\section*{Comments on the threshold scaling of pair natural orbitals}

The claim: for a singlet pair in a complete basis, the number of pair natural orbitals (PNOs) kept at an occupation threshold $T$ grows as $T^{-3/8}$, and the truncation error of the pair energy falls as $T^{3/8}$, that is, as $1/N_{\mathrm{PNO}}$. The comments below supply the steps between the electron cusp and these exponents. Atomic units are used in all formulas.

\subsection*{Comment 1. Which pair function, and which occupations?}

Two electrons of opposite spin share a real, normalised orbital $\varphi$ with density $\rho=\varphi^2$, which decays exponentially. Let $\varphi$ be the non-degenerate ground state, with energy $\varepsilon$, of $h=-\tfrac12\nabla^2+v$. The potential $v$ contains the mean field $u(\mathbf r)=\int\rho(\mathbf r')/|\mathbf r-\mathbf r'|\,d^3r'$ of the partner electron. With $\Phi=\varphi(\mathbf r_1)\varphi(\mathbf r_2)$, $H_0=h_1+h_2$ and $E_0=2\varepsilon$, the perturbation is $V=1/r_{12}-u_1-u_2$, and $E_1=\langle\Phi|V|\Phi\rangle$. The first-order pair function $\chi$ obeys
\begin{equation}
(H_0-E_0)\chi=-(V-E_1)\Phi,\qquad \langle\Phi|\chi\rangle=0 .
\label{first}
\end{equation}
For a function $a$ orthogonal to $\varphi$, the element $\langle\varphi a|V|\Phi\rangle$ vanishes, because the repulsion term equals $\langle a|u|\varphi\rangle$ and the mean field subtracts it. Hence $\chi$ contains no single excitations and lies in the product of two virtual spaces.

The function $\chi$ is real and symmetric, so it is the kernel of a self-adjoint operator $X$ with an orthonormal eigenbasis:
\begin{equation}
\chi(\mathbf r_1,\mathbf r_2)=\sum_k c_k\,a_k(\mathbf r_1)a_k(\mathbf r_2),\qquad n_k=2c_k^2 .
\label{pno}
\end{equation}
The $a_k$ are the PNOs, ordered by decreasing $|c_k|$. The factor 2 in $n_k$ sums over spin, with the coefficient of $\Phi$ set to one. A PNO is kept if $n_k>T$.

\subsection*{Comment 2. Where does the cusp enter?}

Write $\chi=\tfrac12 r_{12}\Phi+R$ and let $\mathbf n=(\mathbf r_1-\mathbf r_2)/r_{12}$. Since $\nabla_1^2r_{12}=\nabla_2^2r_{12}=2/r_{12}$ and $(H_0-E_0)\Phi=0$,
\begin{equation}
(H_0-E_0)\tfrac12 r_{12}\Phi=-\frac{\Phi}{r_{12}}-\tfrac12\,\mathbf n\cdot(\nabla_1-\nabla_2)\Phi .
\end{equation}
The first term on the right cancels the singular part of (\ref{first}), which leaves
\begin{equation}
(H_0-E_0)R=(u_1+u_2+E_1)\Phi+\tfrac12\,\mathbf n\cdot(\nabla_1-\nabla_2)\Phi .
\end{equation}
By symmetry $(\nabla_1-\nabla_2)\Phi$ vanishes at $r_{12}=0$, so the non-smooth part of this source starts at first degree in $r_{12}$. Inverting a second-order differential operator raises the degree by two. The non-smooth part of $R$ therefore starts at third degree, and the leading kink of $\chi$ is $\tfrac12 r_{12}\Phi$. It is a premise here that $v$ and $\varphi$ are smooth except possibly at the nucleus, and that this single point does not change the leading terms below.

\subsection*{Comment 3. From a kink to a power of the wave number}

Let $F(\kappa)$ be the Fourier transform of $|\mathbf r|$ in three dimensions, for $\kappa\neq0$. From $\nabla^2|\mathbf r|=2/|\mathbf r|$ and the transform $4\pi/\kappa^2$ of $1/|\mathbf r|$ it follows that $-\kappa^2F=8\pi/\kappa^2$, so
\begin{equation}
F(\kappa)=-\frac{8\pi}{\kappa^4}.
\end{equation}
At large $\kappa$ the operator $X$ acts on a wave packet at position $\mathbf r$ with wave vector $\boldsymbol\kappa$ as multiplication by its leading symbol. At coalescence $\Phi$ becomes $\rho$, so this symbol is $\tfrac12\rho F$:
\begin{equation}
X(\mathbf r,\boldsymbol\kappa)\simeq-\frac{4\pi\rho(\mathbf r)}{\kappa^4}.
\label{symbol}
\end{equation}
A kernel of degree $p$ in $r_{12}$ scales as $\kappa^{-3-p}$, so $R$ contributes at order $\kappa^{-6}$ and drops out of the leading term.

\subsection*{Comment 4. Counting the orbitals}

The counting rule is Weyl's law in phase-space form: to leading order, each volume $(2\pi)^3$ of $(\mathbf r,\boldsymbol\kappa)$ space carries one state, and a trace becomes an integral of the leading symbol. The law is used here as a theorem for compact operators whose leading symbol is a negative power of $\kappa$ times a weight that decays exponentially. It is applied in the limit $T\to0$.

The condition $2X^2>T$ with (\ref{symbol}) reads $\kappa<\kappa_T(\mathbf r)$, where
\begin{equation}
\kappa_T(\mathbf r)=\left(4\pi\rho(\mathbf r)\sqrt{2/T}\right)^{1/4}.
\end{equation}
A sphere of this radius contributes $\kappa_T^3/(6\pi^2)$ states per unit volume. With $I_p=\int\rho^p\,d^3r$,
\begin{equation}
N(T)\simeq\frac{1}{6\pi^2}\int\kappa_T^3\,d^3r=C_N\,T^{-3/8},\qquad
C_N=\frac{(4\pi\sqrt2)^{3/4}}{6\pi^2}\,I_{3/4}.
\label{count}
\end{equation}
Setting $N=k$ and $T=n_k$ inverts the law:
\begin{equation}
n_k\simeq C_N^{8/3}\,k^{-8/3}.
\label{occ}
\end{equation}

\subsection*{Comment 5. The error when the tail is dropped}

For a trial function $f$ in the product of virtual spaces, the Hylleraas functional is $E_2[f]=2\langle f|V|\Phi\rangle+\langle f|H_0-E_0|f\rangle$. It is quadratic and stationary at $\chi$, so
\begin{equation}
E_2[f]-E_2[\chi]=\langle f-\chi|H_0-E_0|f-\chi\rangle .
\label{hyl}
\end{equation}
The right side is not negative, because $h-\varepsilon$ is positive on the virtual space. Take for $f$ the sum (\ref{pno}) cut after $N$ terms. The PNOs are orthonormal, and each electron contributes equally:
\begin{equation}
\Delta_{\mathrm{cut}}=2\sum_{k>N}c_k^2\,\langle a_k|h-\varepsilon|a_k\rangle .
\end{equation}
The leading symbol of $h-\varepsilon$ is $\kappa^2/2$. The phase-space rule gives
\begin{equation}
\Delta_{\mathrm{cut}}\simeq\int d^3r\int_{\kappa_T}^{\infty}\frac{\kappa^2d\kappa}{2\pi^2}\;\kappa^2\,\frac{(4\pi\rho)^2}{\kappa^8}
=\frac83\int\frac{\rho^2}{\kappa_T^3}\,d^3r .
\end{equation}
Inserting $\kappa_T$ yields
\begin{equation}
\Delta_{\mathrm{cut}}\simeq C_E\,T^{3/8},\qquad C_E=\frac83\,(4\pi\sqrt2)^{-3/4}\,I_{5/4}.
\label{err}
\end{equation}
The product of (\ref{count}) and (\ref{err}) no longer contains $T$:
\begin{equation}
\Delta_{\mathrm{cut}}\simeq\frac{4}{9\pi^2}\,\frac{I_{3/4}I_{5/4}}{N}.
\label{upper}
\end{equation}

\subsection*{Comment 6. Can re-optimised amplitudes change the exponent?}

Let $\Delta$ be the error after the amplitudes have been re-optimised in the space of the $N$ kept PNOs. The cut sum is one admissible trial function there, so $\Delta\le\Delta_{\mathrm{cut}}$. A lower bound is also needed.

Set $A=h-\varepsilon$ on the virtual space. A symmetric trial function built from $N$ orbitals is the kernel of an operator $Y$ of rank at most $N$. In the Hilbert--Schmidt norm, (\ref{hyl}) becomes
\begin{equation}
E_2[f]-E_2[\chi]=2\,\big\|A^{1/2}Y-A^{1/2}X\big\|^2\;\ge\;2\sum_{k>N}s_k^2 ,
\end{equation}
where $s_k$ are the singular values of $A^{1/2}X$ in decreasing order. The inequality is the Eckart--Young theorem, since $A^{1/2}Y$ also has rank at most $N$.

The leading symbol of $A^{1/2}X$ has modulus $(\kappa/\sqrt2)(4\pi\rho/\kappa^4)$. It exceeds $s$ for $\kappa^3<4\pi\rho/(\sqrt2\,s)$. Because $\int\rho\,d^3r=1$, the number of singular values above $s$ tends to $\sqrt2/(3\pi s)$, hence $s_k\simeq\sqrt2/(3\pi k)$. The sum of $k^{-2}$ beyond $N$ tends to $1/N$, so for large $N$
\begin{equation}
\frac{4}{9\pi^2N}\;\lesssim\;\Delta\;\lesssim\;\frac{4}{9\pi^2N}\,I_{3/4}I_{5/4},
\label{sandwich}
\end{equation}
where $\lesssim$ denotes an inequality between leading terms. The two sides are compatible: the Cauchy--Schwarz inequality gives $I_{3/4}I_{5/4}\ge(\int\rho\,d^3r)^2=1$. Both bounds scale as $1/N$, and $N$ scales as $T^{-3/8}$. Re-optimisation can therefore change the prefactor within these limits, but not the exponent $3/8$.

\subsection*{Comment 7. The same law in shell language}

Divide the ordered PNOs into blocks, the $n$th block having $n^2$ members. The last member of block $n$ has the index $k=n(n+1)(2n+1)/6$, which tends to $n^3/3$. Then (\ref{occ}) gives occupations proportional to $n^{-8}$. By (\ref{upper}) the error after $k$ orbitals is $B/k$ with a constant $B$, so the mean energy increment per orbital in block $n$ is
\begin{equation}
\frac{B}{n^2}\left(\frac1{k_{n-1}}-\frac1{k_n}\right)\simeq\frac{9B}{n^6}.
\end{equation}
The rules $n^{-8}$ for occupations, $n^{-6}$ for energies and $n^2$ for the shell size thus follow from the cusp together with this grouping.

\subsection*{Comment 8. What does an even-tempered basis change?}

Let each angular momentum $l=0,\dots,L$ have $K$ radial functions with exponents in geometric progression. After orthogonalisation to $\varphi$ these functions span at most
\begin{equation}
M=K\sum_{l=0}^{L}(2l+1)=K(L+1)^2
\end{equation}
dimensions. Let $P$ project onto this span. Projection cannot raise a singular value, so those of $PXP$ do not exceed those of $X$. The projected pair function therefore has at most $\min[M,N(T)]$ PNOs above the threshold, where $N(T)$ is the complete-basis count. The complete-basis law reaches $M$ at
\begin{equation}
T_M=(C_N/M)^{8/3}.
\end{equation}
Below $T_M$ the number of PNOs can no longer follow $T^{-3/8}$. Any pair function in this basis has rank at most $M$, so by (\ref{sandwich}) its energy lies above the complete-basis value by at least $4/(9\pi^2M)$ to leading order, whatever the threshold.

\subsection*{Numerical illustration: a model of the Be $2s$ valence pair}

The $1s$ core is replaced by a local potential, and the valence orbital is assumed to have the form
\begin{equation}
\varphi(r)=\sqrt{\frac{\zeta^3}{7\pi}}\,(1+\zeta r)\,e^{-\zeta r}.
\end{equation}
It satisfies $h\varphi=\varepsilon\varphi$ with $v=-2\zeta^2/(1+\zeta r)$ and $\varepsilon=-\zeta^2/2$. It has no node and is therefore the ground state. At large $r$, $v$ tends to $-2\zeta/r$. Subtracting the partner's mean field $1/r$ leaves a core potential $-(2\zeta+1)/r$. A Be nucleus with two $1s$ electrons has net charge 2, which fixes the assumed exponent at $\zeta=$ 0.5 in atomic units. The integrals are
\begin{equation}
I_p=\left(\frac{\zeta^3}{7\pi}\right)^{p}\frac{4\pi}{\zeta^3}\int_0^\infty x^2(1+x)^{2p}e^{-2px}\,dx .
\end{equation}
They give $C_N=$ 0.986, $C_E=$ 0.0531 hartree and $I_{3/4}I_{5/4}=$ 1.16. The leading-order laws then yield the following values, with the two error columns taken from (\ref{sandwich}).

\begin{center}
\begin{tabular}{cccc}
$T$ & $N(T)$ & lower bound on $\Delta$ (meV) & upper bound on $\Delta$ (meV)\\
\hline
10⁻⁶ & 175 & 6.99 & 8.13\\
10⁻⁷ & 416 & 2.95 & 3.43\\
10⁻⁸ & 986 & 1.24 & 1.45
\end{tabular}
\end{center}

Each tenfold reduction of $T$ multiplies $N$ by $10^{3/8}=$ 2.37 and divides both bounds by the same factor.

Now take an even-tempered basis with an assumed $K=$ 20 exponents for each $l$ up to an assumed $L=$ 8. It has $M=$ 1620 functions, and the complete-basis count reaches this number at $T_M=$ 2.66 × 10⁻⁹. All three thresholds in the table lie above $T_M$. At $T=$ 10⁻¹⁰ the complete-basis law would require 5550 PNOs, more than the basis can hold. The energy of the model pair in this basis stays at least 0.756 meV above the complete-basis value, to leading order in $1/M$.

The plot below shows the leading-order count $N(T)$ for the model pair with $\zeta=$ 0.5, together with the upper limit $\min[M,N(T)]$ for even-tempered bases with $K=$ 20 and $L=2$, 4 and 8. Each limit follows the complete-basis law down to its own $T_M$ and is flat below it. A larger $L$ raises the plateau and moves $T_M$ to a smaller threshold.

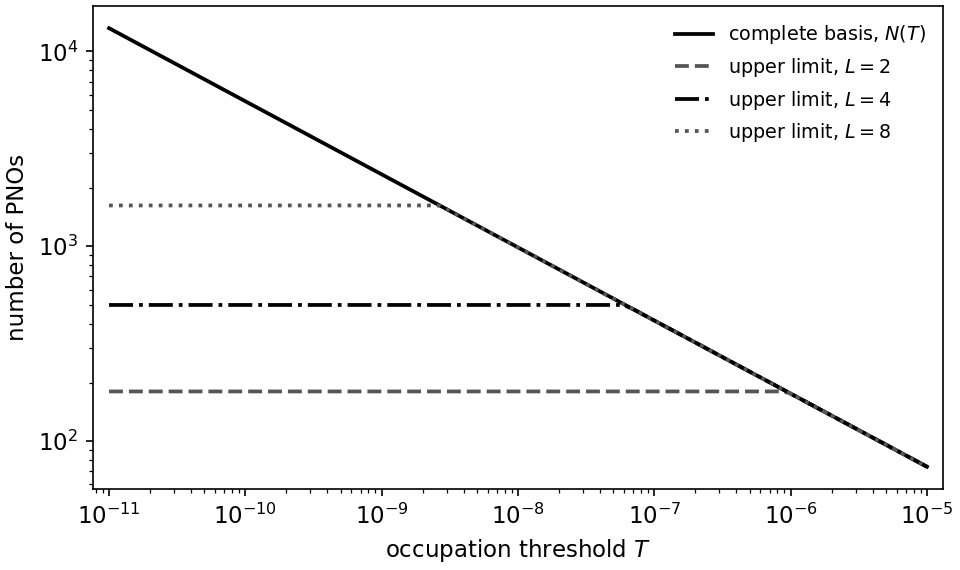

